# Range straggling of protons in an aluminium degrader

**Lecturer:** Protons of kinetic energy $E_0$ = 50 MeV enter a model aluminium degrader that is thick enough to stop them. Find their mean range $R_0$ and the rms spread $\sigma_R$ of their ranges. The data are:

- projectile charge number $z$ = 1, and $Z$ = 13 electrons per target atom;
- an assumed atomic density $N$ = 6.0 × 10¹⁹ mm⁻³;
- a mean range $R(E)=aE^p$ with $a=R_1/(1\ \text{MeV})^p$, an assumed $R_1$ = 0.012 mm and an assumed $p$ = 1.75.

Take straight paths, nonrelativistic protons, and independent collisions with free electrons at rest. Keep fluctuations to first order. In Gaussian units $e^2$ stands for the SI quantity $q^2/(4\pi\varepsilon_0)$, where $q$ is the elementary charge. Its value is 1.44 × 10⁻¹² MeV mm.

**Student:** The proton slows down all the way. Why should the variance of its energy loss per length stay constant?

**Lecturer:** Let $m$ be the electron mass and $v$ the proton speed. By Rutherford's law, the number of collisions per length with energy transfer between $T$ and $T+dT$ is

$$NZ\,\frac{2\pi z^2e^4}{mv^2}\,\frac{dT}{T^2}.$$

Treat the proton as much heavier than the electron, so the largest transfer is $2mv^2$. For independent collisions the counts are Poisson distributed, and each transfer contributes $T^2$ times its rate to the variance:

$$K=NZ\,\frac{2\pi z^2e^4}{mv^2}\int_0^{2mv^2}dT=4\pi z^2e^4NZ.$$

The speed cancels. With units,

$K$ = 4π × 1² × (1.44 × 10⁻¹² MeV mm)² × (6.0 × 10¹⁹ mm⁻³) × 13 = 0.0203 MeV²/mm.

**Student:** Then I'm finished. The energy variance is $KR_0$, and I divide by the square of the stopping power at the entrance.

**Lecturer:** That converts every fluctuation at the entrance energy, but most of them happen at lower energy. The mean stopping power is

$$S(E)=-\frac{dE}{dx}=\frac{1}{R'(E)}=\frac{E^{1-p}}{ap}.$$

A proton with energy $E$ at depth $x$ has the predicted stopping depth $x+R(E)$. Under mean slowing this prediction does not move:

$$\frac{d}{dx}\bigl[x+R(E)\bigr]=1-R'(E)S(E)=0.$$

Now let a slice $dx$ take an extra energy $\delta$, with mean zero and variance $K\,dx$. To first order the stopping depth shifts by $-R'(E)\,\delta$.

**Student:** But an early extra loss leaves the proton slower, so it loses more energy later. You've ignored that.

**Lecturer:** It is included. $R(E-\delta)$ is the range of the slower proton, with all its later mean losses. What I drop are the term in $\delta^2$ and the change that an early $\delta$ makes in the factor $R'$ of a later slice. Both are of second order.

The fluctuations in different slices are independent, so their variances add. Mean slowing gives $dx=-R'(E)\,dE$, hence

$$\sigma_R^2=\int_0^{R_0}K\,[R'(E)]^2\,dx=K\int_0^{E_0}[R'(E)]^3\,dE.$$

Insert $R'(E)=apE^{p-1}$:

$$\sigma_R^2=Ka^3p^3\int_0^{E_0}E^{3p-3}\,dE=\frac{Ka^3p^3E_0^{3p-2}}{3p-2}.$$

The integral converges because $p>2/3$.

**Student:** The unit of $a$ is mm MeV$^{-p}$. How do I get millimetres out of that?

**Lecturer:** Use $R_0=aE_0^p$ to eliminate $a$:

$$\sigma_R^2=\frac{Kp^3R_0^3}{(3p-2)E_0^2}.$$

The unit is (MeV²/mm) × mm³/MeV² = mm². First find the mean range:

$R_0$ = (0.012 mm) × (50 MeV / 1 MeV)^1.75 = 11.3 mm.

Then

$\sigma_R^2$ = (0.0203 MeV²/mm) × 1.75³ × (11.3 mm)³ / [3.25 × (50 MeV)²] = 0.0193 mm²,

so $\sigma_R$ = 0.139 mm, or 1.23 % of the mean range.

**Student:** And how wrong was my shortcut?

**Lecturer:** It gives $KR_0/S(E_0)^2=Kp^2R_0^3/E_0^2$, which is too large by the factor $(3p-2)/p$ = 1.86. Your rms spread would be 0.189 mm.

The figure compares the range variance accumulated with the local $R'(E)$ to that of your shortcut, which keeps $R'(E_0)$ all the way, for $E_0$ = 50 MeV and $p$ = 1.75 in the same degrader. Both curves leave the entrance with the same slope, but yours stays straight while the other flattens towards the end of the path, because $R'(E)$ falls as the proton slows down.

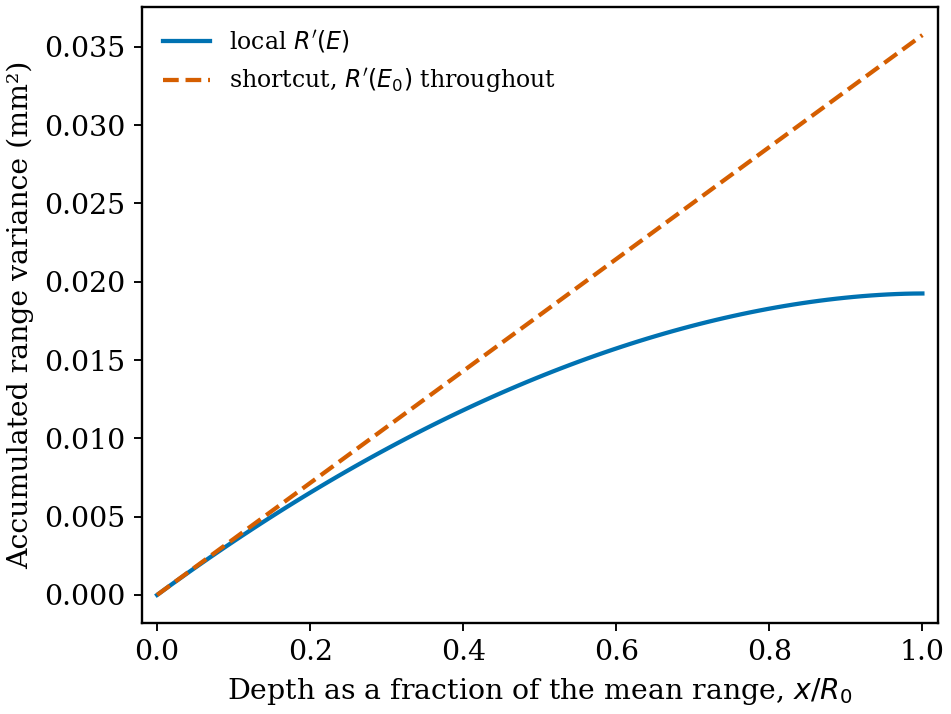

**Student:** You still assumed small fluctuations. Show me that they are small.

**Lecturer:** Check where the mean energy has fallen to $E_0/2$. By then the fraction $1-2^{-(3p-2)}$, or 89.5 %, of the range variance has accumulated. Multiply the accumulated rms range shift by the local stopping power:

$\sigma_E$ = (4.26 MeV/mm) × (0.131 mm) = 0.559 MeV.

That is 2.24 % of the mean energy there, less than one twentieth. For the rest of the path, first order remains a premise.

**Student:** So the answer is a mean range of 11.3 mm with an rms spread of 0.139 mm.

**Lecturer:** Yes, for this model degrader with its assumed density and range law.